Jamming of a two-dimer bridge: benzene on a Si(100) dimer row

1. Model and conventions

The Si(100) surface is modelled as parallel, independent rows of silicon dimers. One dimer is one site, empty (○) or covered (●). Premises:

(i) A row has N dimers and two free ends. It is empty at t = 0.
(ii) A benzene molecule bridges two adjacent dimers of the same row.
(iii) Each pair of adjacent empty dimers is filled at a constant rate k, whatever its surroundings. Pairs overlap: a run of m empty dimers offers m − 1 of them.
(iv) A bound molecule neither desorbs nor moves.

The coverage θ_N is the mean fraction of covered dimers, so there are θ_N/2 molecules per dimer. A row is jammed when no empty pair is left. Define

x = exp(−kt),  u = 1 − x,  du/dt = kx.

The variable u runs from 0 at the start to 1 at jamming.

2. The smallest row: four dimers

A row of two ends up full. A row of three ends up with one vacancy, whichever pair is filled. Four is the smallest length at which chance decides the final coverage, and at which a row that could be filled can jam unfilled.

Its configurations and their probabilities are:

p₀: ○○○○, three pairs available
p_E: ●●○○ or ○○●● (summed), one pair available
p_M: ○●●○, jammed with two vacancies
p_F: ●●●●, full

The master equation is

dp₀/dt = −3k p₀
dp_E/dt = 2k p₀ − k p_E
dp_M/dt = k p₀
dp_F/dt = k p_E

Integrate in this order, starting from p₀ = 1:

p₀ = x³,  p_E = x − x³,  p_M = (1 − x³)/3,  p_F = 2/3 − x + x³/3.

States E and M are half covered, so

θ₄ = (p_E + p_M)/2 + p_F = 5/6 − x/2 − x³/3 = (3/2)u − u² + u³/3.  (1)

The first molecule decides the outcome. With probability 2/3 it takes an end pair, and the row later fills. With probability 1/3 it takes the middle pair and strands both end dimers. The jamming coverage is 2/3 + (1/3)(1/2) = 5/6.

Now resolve the vacancies by position. The probability of being empty is

for an end dimer:  p₀ + p_E/2 + p_M = 1 − u + u²/2 − u³/6,
for an inner dimer:  p₀ + p_E/2 = (1 − u)(1 − u + u²/2).

Each factor is a truncated series of exp(−u),

S_a(u) = Σ (−u)^j/j!, summed over j = 0, …, a.

The end dimer has 0 dimers on one side and 3 on the other, and is empty with probability S₀S₃. The inner dimer has 1 and 2, and is empty with probability S₁S₂. Each side contributes one factor, cut off at the number of dimers on that side.

3. A row of any length

Let P(a, m, b) be the probability that a given block of m ≥ 1 adjacent dimers is empty. The block has a dimers to its left and b to its right, in any state, with a + m + b = N.

The block stops being empty when a molecule lands on one of its m − 1 internal pairs or on a pair that straddles one of its edges. A straddling pair is available when the outside neighbour is empty too, which means an empty block of m + 1. Hence

dP(a, m, b)/dt = −k(m − 1) P(a, m, b) − k P(a − 1, m + 1, b) − k P(a, m + 1, b − 1).  (2)

Terms with a negative index are zero, and every P equals 1 at t = 0. Try the product form found for four dimers:

P(a, m, b) = x^(m−1) S_a(u) S_b(u).  (3)

Differentiating x^(m−1) gives the first term of (2). Since dS_a/du = −S_(a−1), with S_(−1) = 0, and du/dt = kx, differentiating S_a and S_b gives the other two. The initial values are met. Equations (2) are a finite linear system, so (3) is its unique solution.

The mean number of vacancies V_N is the sum of S_a S_b over all positions, a + b = N − 1. A term (−u)^(r+s)/(r! s!) occurs at N − r − s of these positions. By the binomial theorem, the sum of 1/(r! s!) over r + s = j is 2^j/j!. Therefore

V_N = Σ (N − j)(−2u)^j/j!,  j = 0, …, N − 1,

θ_N = 1 − V_N/N = −Σ (1 − j/N)(−2u)^j/j!,  j = 1, …, N − 1.  (4)

For N = 4 this is (1).

Check at jamming. The first molecule takes each of the N − 1 pairs with equal probability and leaves two independent rows of n and N − 2 − n dimers. At u = 1, then,

V_N = [2/(N − 1)] (V₀ + V₁ + … + V_(N−2)),  V₀ = 0,  V₁ = 1.

This gives V₂ = 0, V₃ = 1, V₄ = 2/3, V₅ = 1 and V₆ = 16/15, as does (4).

4. The long row

Far from both ends, a and b tend to infinity and each factor S tends to exp(−u). A block of m dimers is then empty with probability

P_m = x^(m−1) exp(−2u).  (5)

Under premises (i) to (iv), the coverage θ = 1 − P₁ of an infinite row is

θ(t) = 1 − exp[−2(1 − exp(−kt))],  (6)

and the row jams at

θ_J = 1 − exp(−2) = 0.865.

Each adsorption covers two dimers, so dθ/dt = 2kP₂ = 2k exp(−kt)(1 − θ). The factor exp(−kt) = P₂/P₁ is the probability that a given neighbour of an empty dimer is empty too. Its time integral is finite, so adsorption dies out while vacancies remain.

5. Four dimers against the long row

Expanding (6) gives

θ = 2u − 2u² + (4/3)u³ − …

Equation (1) consists of these three terms with weights 3/4, 1/2 and 1/4, the factors 1 − j/N of (4). The initial slope is 3k/2 instead of 2k, because four dimers offer three pairs, whereas the long row has one pair per dimer. The jamming coverage 5/6 lies 3.6 % below θ_J.

Jamming coverages from (4) at u = 1:

N = 2:  1
N = 3:  0.667
N = 4:  0.833
N = 5:  0.800
N = 6:  0.822
N = 10:  0.838
N = 20:  0.851
N → ∞:  0.865

Extending the sum for V_N to all j adds a tail that vanishes as N → ∞ and gives (N + 2u) exp(−2u). At jamming each end thus adds exp(−2) vacancies on average, and θ_N approaches θ_J as θ_J − 2 exp(−2)/N.

The coverage of a central dimer converges faster. For u ≤ 1 the terms of S_a alternate and do not grow, so 0 ≤ S_a ≤ 1 and |S_a − exp(−u)| ≤ 1/(a + 1)!. The central dimer of a row with N = 2a + 1 is covered with probability 1 − S_a², which differs from (6) by at most 2/(a + 1)!. At jamming it is 3/4 for N = 5, 8/9 for N = 7 and 0.8656 for N = 11, against θ_J = 0.8647.

For the time course, take an assumed rate k = 0.1 s⁻¹. Equations (1) and (6) give for the model:

t = 2 s:  θ₄ = 0.241,  θ = 0.304
t = 5 s:  θ₄ = 0.456,  θ = 0.545
t = 10 s:  θ₄ = 0.633,  θ = 0.718
t = 20 s:  θ₄ = 0.765,  θ = 0.823
t = 50 s:  θ₄ = 0.830,  θ = 0.863

Inverting (6), for θ < θ_J,

kt = −ln[1 + (1/2) ln(1 − θ)].

The long row is half covered after 4.26 s and reaches a fraction 0.99 of θ_J after 34.7 s. The rate k sets these times and drops out of θ_J.

The coverage is plotted against time for rows of 3, 4 and 10 dimers, from (4), and for the long row, from (6), all at k = 0.1 s⁻¹. The finite rows start more slowly and stay below the long row, which levels off at θ_J = 0.865. The row of four lags behind the row of ten at first but jams at nearly the same coverage, 0.833 against 0.838, whereas the row of three stops at 2/3.

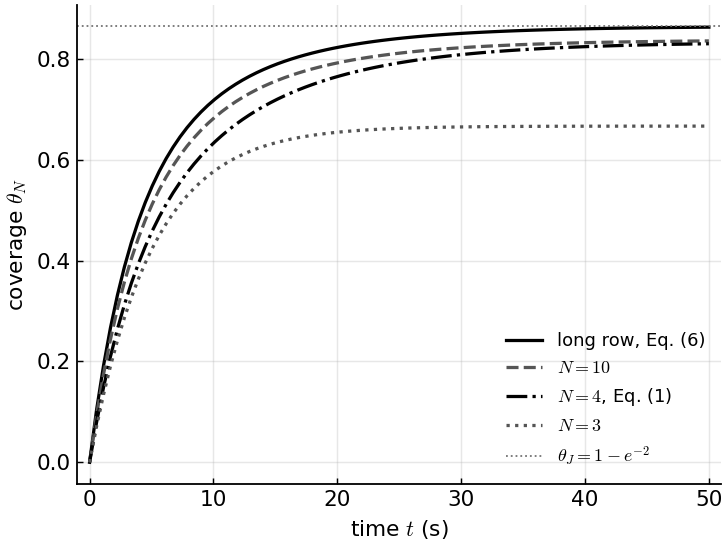

6. What stays open

By inclusion and exclusion, a dimer of the long row is empty with both neighbours covered with probability

P₁ − 2P₂ + P₃ = u² exp(−2u).

A fraction u² of the vacancies is therefore isolated. At jamming all of them are, and they make up exp(−2) = 0.135 of the dimers. The mean number of molecules between successive vacancies is

(θ_J/2)/exp(−2) = [exp(2) − 1]/2 = 3.19.

With an assumed area of 0.3 nm² per dimer, the jammed model surface holds 1.4 × 10¹⁴ molecules per cm² and 4.5 × 10¹³ isolated empty dimers per cm².

Let a second, smaller reactant need a single empty dimer and be unhindered by covered neighbours. The open fraction 1 − θ = exp(−2u) falls monotonically to exp(−2). After any benzene exposure, at least 13.5 % of the dimers of the model layer remain open to that reactant.